Moments of an l^(N+1) – l^N l′ array: the assumption of equal populations

1. Premises and result

The lower configuration is A = l^n with n = N+1, the upper one is B = l^N l′, with l ≥ 1 and l′ = l ± 1. The Hamiltonian H contains one-electron energies and the Coulomb repulsion within each configuration, without spin–orbit coupling or configuration mixing. A and B are built from the same radial orbitals, so they share the integrals F^k(ll).

Let c† and c′† create l and l′ electrons. The part of the dipole operator that moves an electron from l to l′ has components D_q of the form c′†c. A line joins eigenstates a of A and b of B. It has energy ω = E_b − E_a and strength s_ab = Σ_q |⟨b|D_q|a⟩|². Write ⟨x⟩ = Σ s_ab x / Σ s_ab and Δx = x − ⟨x⟩. Write av(O) for the trace of O over A divided by the number of states.

The moments of Bauche-Arnoult, Bauche and Klapisch are

⟨ω⟩ = E_av(B) − E_av(A) + N δ₁,   (1)

σ_N² = ⟨(Δω)²⟩ = [N(4l+1−N)/(4l)] σ₁²,   (2)

where E_av is a configuration average, and δ₁ and σ₁² belong to l² – l l′.

The assumption examined here: all states of the initial configuration are equally populated, so each line counts with the weight s_ab.

2. Where the assumption enters

In A the l′ shell is empty, so Σ_q D_q†D_q acts as a one-body operator of the l shell. Being a scalar in orbit and spin, it equals s₀n with a constant s₀. Every state a therefore carries the same total strength.

Acting on A, [H, D_q] = εD_q + X_q, where ε is the difference of the one-electron energies and X_q has the form c′†c†cc. The mean energy of the lines attached to one state a is

ω_a = ⟨a| Σ_q D_q†[H, D_q] |a⟩/(s₀n) = ε + ⟨a|W|a⟩/n,   (3)

with W = Σ_q D_q†X_q/s₀. This W is a two-body operator of the l shell, with coefficients independent of n.

Equal populations turn the sum over a into a trace; this is where the assumption enters. The trace average of an m-body operator over l^n is proportional to n(n−1)…(n−m+1). Hence ⟨ω⟩ − ε = av(W)/n is proportional to N. So is E_av(B) − E_av(A) − ε, since the transition turns N pairs ll into pairs ll′. This gives (1).

Likewise ⟨(ω−ε)²⟩ = av(Σ_q X_q†X_q)/(s₀n), and X_q†X_q has two-body and three-body parts. Thus σ_N² is a quadratic in N. It vanishes at N = 0 and N = 4l+1, where the array joins a single pair of terms. This gives (2).

3. Dropping the assumption

Take a Boltzmann distribution within the initial configuration, with β = 1/(k_B T). The weight becomes s_ab exp(−βE), with E = E_b in emission and E = E_a in absorption (stimulated emission left out). Expanding numerator and denominator of the weighted moments in β gives

mean(β) = ⟨ω⟩ − β⟨ΔE Δω⟩ + (β²/2)⟨(ΔE)² Δω⟩ + …,   (4)

variance(β) = σ_N² − β⟨ΔE (Δω)²⟩ + ….   (5)

So (1) and (2) are the limit β → 0. The first correction to the mean is set by the covariance of line energy and initial energy. Define

C_N = ⟨ΔE_a Δω⟩.

Since E_b = E_a + ω, the covariance for emission is ⟨ΔE_b Δω⟩ = σ_N² + C_N. One new quantity, C_N, covers both cases.

4. The covariance as a function of N

Let V be the Coulomb operator of the l shell. The states a are eigenstates of V and have equal total strength, so (3) gives

C_N = K(n)/n,   K(n) = av(VW) − av(V) av(W).

The product VW has parts up to four-body, so K(n) is a polynomial of degree at most 4. It vanishes at n = 0, 1, 4l+1 and 4l+2, because each of these configurations is a single term, on which V is constant. The four zeros fix it up to a factor:

K(n) = [n(n−1)(4l+1−n)(4l+2−n)/(8l(4l−1))] K(2).   (6)

With K(2) = 2C₁ and n = N+1,

C_N = [N(4l−N)(4l+1−N)/(4l(4l−1))] C₁.   (7)

To first order in β the mean (1) therefore acquires the additional shifts

η_abs = −βC_N,   (8)

η_em = −β [N(4l+1−N)/(4l)] [σ₁² + C₁(4l−N)/(4l−1)].   (9)

The displacement from E_av(B) − E_av(A) is no longer proportional to N, but the two-electron array still determines it. At this order the emission mean lies below the absorption mean by βσ_N².

5. The two-electron constants

Let (l k l′) be the 3j symbol with zero projections and {…; …} a 6j symbol. The integrals F⁰ shift a whole configuration and drop out of δ₁, σ₁² and C₁. Without them, the terms SL of l² (S+L even) and SL′ of l l′ have the Coulomb energies

E_a = (−1)^L (2l+1)² Σ_(k>0) (l k l)² {l l L; l l k} F^k(ll),

E_b = (2l+1)(2l′+1) [(−1)^L′ Σ_(k>0) (l k l)(l′ k l′) {l l′ L′; l′ l k} F^k(ll′) + (−1)^S Σ_k (l k l′)² {l l′ L′; l l′ k} G^k(ll′)].

The multiplet SL – SL′ carries the fraction

w = (2S+1)(2L+1)(2L′+1) {l l L; 1 L′ l′}²/(4l+1)

of the strength. Then ⟨ω⟩ = Σ wω, σ₁² = Σ w(Δω)² and C₁ = Σ w ΔE_a Δω. So δ₁ is linear in the Slater integrals, and σ₁² and C₁ are quadratic forms in them. For d² – df the sums run over 12 multiplets.

6. Size for 4d^(N+1) – 4d^N 4f in tin

Outside closed shells up to 4p, the configuration 4d^(N+1) belongs to the Sn ion of charge 13−N. The following Slater integrals are assumed, the same for every N, and all results below are those of this model:

4d4d: F² = 11 eV, F⁴ = 7 eV
4d4f: F² = 10 eV, F⁴ = 6 eV, G¹ = 12 eV, G³ = 7 eV, G⁵ = 5 eV

For each N, E_av(B) − E_av(A) is chosen to put ⟨ω⟩ at ω₀ = hc/λ₀ = 91.8 eV, with λ₀ = 13.5 nm. The temperature is k_B T = 30 eV. A shift η moves the wavelength by −λ₀η/ω₀ to first order.

Section 5 gives δ₁ = 2.27 eV, σ₁² = 5.46 eV² and C₁ = 0.077 eV². C₁ is small because, for these integrals, its two parts nearly cancel: C₁ = ⟨ΔE_a ΔE_b⟩ − ⟨(ΔE_a)²⟩, with values 2.27 eV² and 2.19 eV².

Equations (1), (2), (8) and (9) give the table; its last column is the wavelength shift in emission.

N | ion | Nδ₁ (eV) | σ_N (eV) | η_abs (meV) | η_em (eV) | shift (nm)
1 | Sn¹²⁺ | 2.27 | 2.34 | −2.6 | −0.185 | 0.027
2 | Sn¹¹⁺ | 4.53 | 3.09 | −3.8 | −0.322 | 0.047
3 | Sn¹⁰⁺ | 6.80 | 3.51 | −4.1 | −0.414 | 0.061
4 | Sn⁹⁺ | 9.06 | 3.70 | −3.6 | −0.459 | 0.067
5 | Sn⁸⁺ | 11.3 | 3.70 | −2.7 | −0.458 | 0.067

In emission the correction is a red shift. At N = 4 it takes back 5.1 % of Nδ₁ and amounts to 0.12 σ_N. The absorption shift there is 0.8 % of the emission shift.

The expansion parameter in (4) is β times the strength-weighted spread of the initial energy. Equation (6) with W replaced by V gives ⟨(ΔE_a)²⟩ for any N, and ⟨(ΔE_b)²⟩ = ⟨(ΔE_a)²⟩ + 2C_N + σ_N². For emission at N = 4 the parameter is 0.16.

For N = 1 the 12 multiplets can be summed with their full Boltzmann factors. In emission this gives a shift of −0.185 eV, within 1 % of (9). In absorption it gives −3.1 meV; here the β² term of (4), −0.58 meV, exceeds a tenth of the small linear term. By (5), the emission variance at N = 1 changes by 2.3 %.

The first-order shifts (8) and (9) are compared in the figure with the full sums over the 12 multiplets, as functions of k_B T for N = 1 and the Slater integrals above. In emission, (9) stays close to the full result down to temperatures near the strength-weighted spread of E_b, 2.8 eV, and overestimates the red shift at the lowest temperatures shown. The absorption shift remains small on this scale, and both shifts tend to zero, the value for equal populations, as the temperature rises.

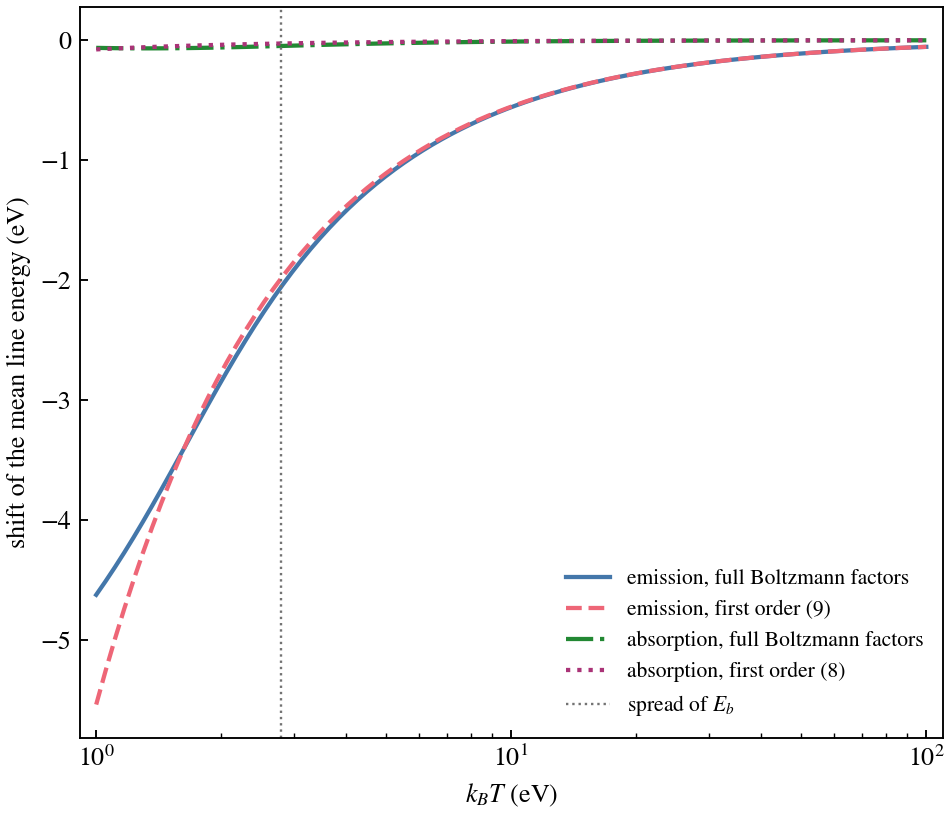

7. The mean of the radiated power

The weights above contain no power of the line energy, whereas the power radiated in a dipole line is proportional to ω⁴ s_ab exp(−βE_b). Since ω⁴ = ω₀⁴(1 + 4Δω/ω₀ + …), the mean of the power spectrum is, to first order in β and in Δω/ω₀,

ω₀ + η_em + 4σ_N²/ω₀.

At N = 4 the last term is 0.595 eV, opposite in sign to η_em, and the two add up to 0.14 eV. They cancel at k_B T = (ω₀/4)(1 + C_N/σ_N²), which is 23.1 eV for this array. At this order the mean of the power spectrum lies above ω₀ at higher temperatures and below ω₀ at lower ones.